Question: What is behind the one-sixteenth rule for silicon deposited from SiCl₄?

I am modelling silicon deposition from a tetrahalide SiX₄ (X = Cl, Br or I) in hydrogen. My gas contains the halides SiX₄, SiX₂ and HX, and the H₂ pressure is held at h. A lean feed deposits silicon and a rich feed etches it. The deposit seems to peak when the equilibrium pressure of SiX₄ is 1/16 of its value at the crossover from deposition to etching. Where does the 1/16 come from, how high is the peak, and what follows for SiCl₄ with H₂ fixed at 0.2 bar in argon?

Answer

The 1/16 is (1/2)⁴. In a suitable variable t the deposit is proportional to t(1 − t), which peaks halfway to the crossover, while the SiX₄ pressure is proportional to t⁴. The problems below build this up step by step.

Premises and conventions:

• The gases are ideal, and the temperature T and gas volume V are fixed.
• Pure solid silicon, with activity 1, is present throughout. A silicon seed supplies whatever is etched.
• The feed contains SiX₄ but no SiX₂ or HX. Its pressure before reaction, at the same T and V, is p₀.
• At equilibrium x = p(SiX₄), y = p(SiX₂) and z = p(HX). No other halides are included.
• H₂ is supplied as it is consumed, so that its equilibrium pressure is h. Problem 6 removes this supply.
• An amount n of silicon is stated as the equivalent gas pressure nRT/V. The deposit D is positive for deposition and negative for etching.

The two equilibrium constants are written with partial pressures:

SiX₄ + Si = 2 SiX₂,  K₂ = y²/x
SiX₂ + H₂ = Si + 2 HX,  K₃ = z²/(y h)

K₂ has the dimension of pressure, and K₃ is dimensionless.

PROBLEM 1. Counting the silicon

Express the deposit D through the pressures of SiX₂ and HX.

Solution. Halogen enters as SiX₄ and stays in the gas, so its balance is

4p₀ = 4x + 2y + z, or p₀ = x + y/2 + z/4.

The silicon that enters is either still in the gas or on the solid:

p₀ = x + y + D.

Subtracting the two expressions for p₀ removes x:

D = z/4 − y/2.

The two terms match two overall reactions. SiX₄ + 2 H₂ = Si + 4 HX yields one Si for four HX, and SiX₄ + Si = 2 SiX₂ consumes one Si for two SiX₂. The deposit is the difference between the two.

PROBLEM 2. One variable for the whole gas

Use the equilibria to write y, z and D as functions of x. Then show that each feed pressure p₀ belongs to one equilibrium state, and that p₀ rises with x.

Solution. The first equilibrium gives

y = √(K₂ x).

The second gives z² = K₃ h y, hence

z = √(K₃ h y) = √(K₃ h) · (K₂ x)^(1/4).

So SiX₂ grows as the square root of the SiX₄ pressure, and HX as its fourth root. As a check, the reaction SiX₄ + 2 H₂ = Si + 4 HX is the first reaction plus twice the second. Its constant must therefore be K₂K₃², and indeed

z⁴/(x h²) = K₃² h² K₂ x/(x h²) = K₂K₃².

Inserting y and z into the result of Problem 1 gives

D = (1/4) √(K₃ h) (K₂ x)^(1/4) − (1/2) √(K₂ x).

For the feed, p₀ = x + y/2 + z/4. All three terms are zero at x = 0, and each rises continuously and without bound as x grows. Every positive p₀ therefore belongs to one value of x, and a larger feed means a larger x. It follows that the maximum of D over x is also its maximum over the feed pressure.

PROBLEM 3. The crossover

Find the state with x > 0 in which silicon is neither deposited nor etched.

Solution. D = 0 requires z = 2y. With z² = K₃ h y this becomes 4y² = K₃ h y. Since y > 0, the crossover pressures, marked c, are

y_c = K₃h/4
z_c = K₃h/2
x_c = y_c²/K₂ = K₃²h²/(16K₂).

The ratio z/y = 2 is the one produced by SiX₄ + H₂ = SiX₂ + 2 HX, a reaction that leaves the amount of solid unchanged.

The sign on either side follows from z/y = √(K₃h/y), which falls as y rises. Below the crossover z/y > 2 and silicon is deposited. Above it z/y < 2 and silicon is etched.

PROBLEM 4. The peak and the factor 1/16

Find the largest deposit and the SiX₄ pressure at which it occurs.

Solution. Measure the state by t = √(y/y_c), so that t = 0 is the empty gas and t = 1 is the crossover. Then

y = (K₃h/4) t²
z = √(K₃h y) = (K₃h/2) t
x = y²/K₂ = x_c t⁴.

The deposit becomes

D = z/4 − y/2 = (K₃h/8) (t − t²) = (K₃h/8) t(1 − t).

Completing the square gives

t(1 − t) = 1/4 − (t − 1/2)².

The square is never negative and vanishes at t = 1/2. The deposit therefore has a single maximum there, marked m:

D_m = K₃h/32
x_m = x_c (1/2)⁴ = x_c/16.

This is the one-sixteenth rule. The other two pressures at the peak are

y_m = K₃h/16 = y_c/4
z_m = K₃h/4 = z_c/2.

Between the crossover and the peak, SiX₄ thus falls by a factor of 16, SiX₂ by 4 and HX by 2. The ratio z/y is 4 at the peak and 2 at the crossover, whatever the values of K₂, K₃ and h.

K₂ does not enter the height of the peak. It sets the SiX₄ pressures x_m and x_c, but cancels from their ratio.

PROBLEM 5. Feed pressure and yield

The rule concerns the equilibrium pressure of SiX₄. Find the corresponding ratio of feed pressures, and the fraction η = D/p₀ of the fed silicon that is deposited.

Solution. Insert the expressions in t into p₀ = x + y/2 + z/4:

p₀ = x_c t⁴ + (K₃h/8)(t² + t).

With the dimensionless number

r = x_c/(K₃h/8) = K₃h/(2K₂)

this reads

p₀ = (K₃h/8)(r t⁴ + t² + t).

At the peak the bracket is r/16 + 3/4, and at the crossover it is r + 2. The ratio of the feeds is

p₀(peak)/p₀(crossover) = (r + 12)/(16(r + 2)) = (1/16)[1 + 10/(r + 2)].

For positive r this lies between 1/16 and 3/8. The feed ratio therefore depends on K₂, K₃ and h, while the ratio of equilibrium SiX₄ pressures does not.

Dividing D by p₀ cancels one factor of t:

η = (1 − t)/(1 + t + r t³).

As t rises from 0 to 1 the numerator falls and the denominator rises, so the yield drops steadily from 1 to 0. At the peak of the deposit

η_m = 4/(12 + r),

which is less than 1/3. The largest deposit thus leaves more than two thirds of the fed silicon in the gas.

A smaller deposit can be reached from two feeds, because t and 1 − t give the same D. For half the maximum, t(1 − t) = 1/8, so

t = (1 − 1/√2)/2 or t = (1 + 1/√2)/2.

The first state has the smaller feed and hence the higher yield.

PROBLEM 6. What if the hydrogen is not replenished?

Now close the vessel. It starts with H₂ at pressure h₀, and HX forms at the expense of this hydrogen. Find how the peak height and the factor 1/16 change.

Solution. Two HX contain the hydrogen of one H₂, so the equilibrium H₂ pressure is h₀ − z/2. The second equilibrium becomes

z² = K₃ y (h₀ − z/2), or y = 2z²/[K₃(2h₀ − z)].

On the interval 0 < z < 2h₀, y rises with z from zero without bound, and so does x = y²/K₂. The feed p₀ = x + y/2 + z/4 therefore rises with z too, and D may be maximised over z.

Let s = 2h₀ − z. The deposit D = z/4 − y/2 is then

D = (2h₀ − s)/4 − (2h₀ − s)²/(K₃s).

Its derivative with respect to s is

dD/ds = −1/4 − 1/K₃ + 4h₀²/(K₃s²).

This falls as s grows, so its zero is a maximum:

s² = 16h₀²/(4 + K₃).

With the abbreviation

q = √(1 + K₃/4), which means K₃ = 4(q² − 1),

the solution is s = 2h₀/q. The peak pressures are then

z_m = 2h₀(q − 1)/q
y_m = 2z_m²/(K₃s) = h₀(q − 1)/[q(q + 1)],

and the peak height is

D_m = z_m/4 − y_m/2 = h₀(q − 1)/[2(q + 1)].

Since q − 1 = K₃/[4(q + 1)], this can be compared directly with the earlier result:

D_m = (K₃h₀/32) · 4/(q + 1)².

The crossover still requires z = 2y. Inserting this into z² = K₃y(h₀ − z/2) gives 2z = K₃(h₀ − z/2), hence

z_c = 2K₃h₀/(4 + K₃) = 2h₀(q² − 1)/q²
y_c = h₀(q² − 1)/q².

The ratio of the SiX₂ pressures is y_m/y_c = q/(q + 1)². Since x is proportional to y²,

x_m/x_c = q²/(q + 1)⁴.

For K₃ → 0, q → 1, and both earlier results return. The leading corrections for small K₃ are

D_m = (K₃h₀/32)(1 − K₃/8 + …)
x_m/x_c = (1/16)(1 − K₃²/128 + …).

Hydrogen consumption lowers the peak height in first order of K₃, but it changes the one-sixteenth rule in second order. "Nearly constant H₂ pressure" therefore means K₃/8 ≪ 1 for the height of the peak.

PROBLEM 7. SiCl₄ with H₂ at 0.2 bar in argon

A vessel at 1400 K contains a silicon seed, argon, and H₂ held at h = 0.2 bar. SiCl₄ is fed in. Take the assumed model constants K₃ = 0.4 and K₂ = 0.1 bar. Find the crossover, the peak and the mass deposited at the peak. Then find what a feed of 3000 Pa does, and how the peak changes if the H₂ is not replenished.

Solution. Argon takes part in neither reaction and contains neither silicon nor halogen. At fixed T and V its pressure therefore drops out, and the formulas above apply with X = Cl. All numbers below are results of the model with these assumed constants.

Crossover, from Problem 3:

• SiCl₄: x_c = 400 Pa
• SiCl₂: y_c = 2000 Pa
• HCl: z_c = 4000 Pa
• SiCl₄ feed: 2400 Pa

Peak, from Problem 4:

• SiCl₄: x_m = x_c/16 = 25 Pa
• SiCl₂: y_m = 500 Pa
• HCl: z_m = 2000 Pa
• SiCl₄ feed: 775 Pa
• Deposit: D_m = K₃h/32 = 250 Pa

The silicon balance closes at the peak: the feed equals x_m + y_m + D_m. The deposited fraction of the fed silicon is η_m = 0.323, and the ratio of the two feeds is 0.323.

To turn the equivalent pressure into a mass, divide by k_B T to get atoms per volume and multiply by the atomic mass of silicon, 28.085 amu:

m/V = m_Si D_m/(k_B T) = 0.603 g of silicon per m³ of gas.

The one-sixteenth rule of Problem 4 is illustrated by plotting the deposit D against the equilibrium SiCl₄ pressure x, with h = 0.2 bar, K₃ = 0.4 and K₂ = 0.1 bar held fixed. The deposit rises to its maximum at x_m = 25 Pa and then falls, reaching zero at x_c = 400 Pa. Beyond this crossover D is negative and the seed is etched.

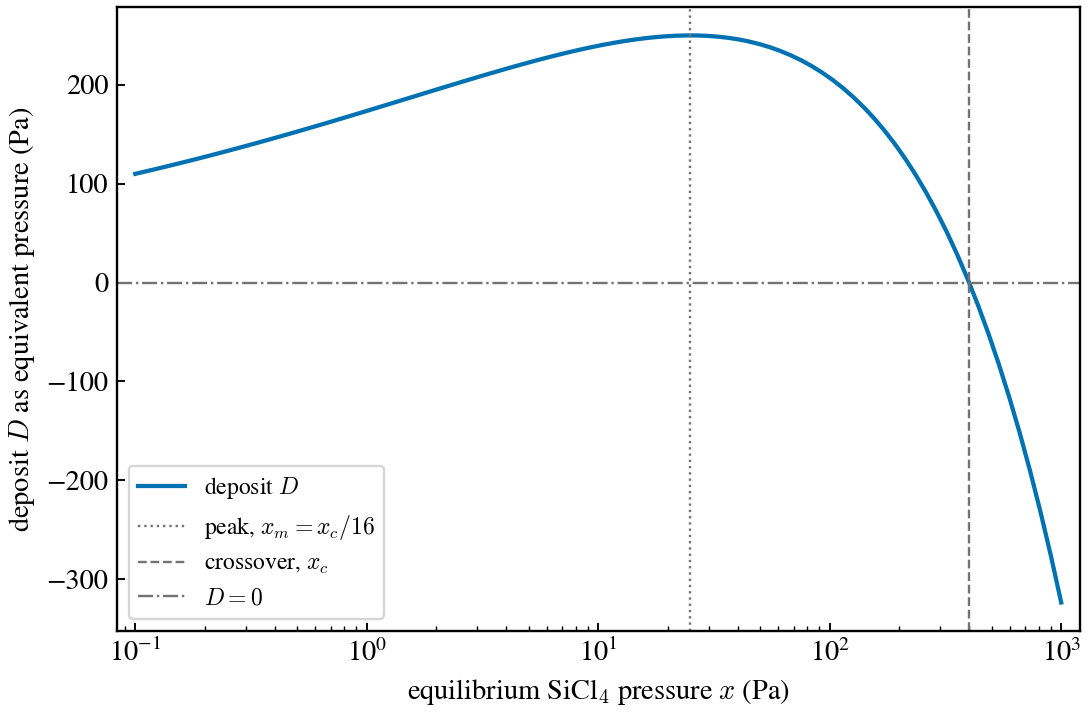

Half of this deposit can be had from either of two feeds. A feed of 168 Pa gives it with a yield of 0.744, and a feed of 1790 Pa gives it with a yield of 0.0697.

A feed of 3000 Pa lies above the crossover feed. Solving

r t⁴ + t² + t = p₀/(K₃h/8), with r = K₃h/(2K₂) = 0.400,

gives t = 1.12. The deposit is then

D = (K₃h/8) t(1 − t) = −134 Pa.

The negative sign means that the seed loses silicon.

Finally, let the vessel start with h₀ = 0.2 bar of H₂ and receive no more. Problem 6 gives q = 1.049 and a peak of 238 Pa, which is lower than the replenished value by the fraction 0.0471. The SiCl₄ pressure at this peak is 1/16.02 of its crossover value.

With H₂ held at 0.2 bar, the answer for the model is therefore a maximum deposit equivalent to 250 Pa, reached at an equilibrium SiCl₄ pressure of 25 Pa, one sixteenth of the crossover pressure of 400 Pa.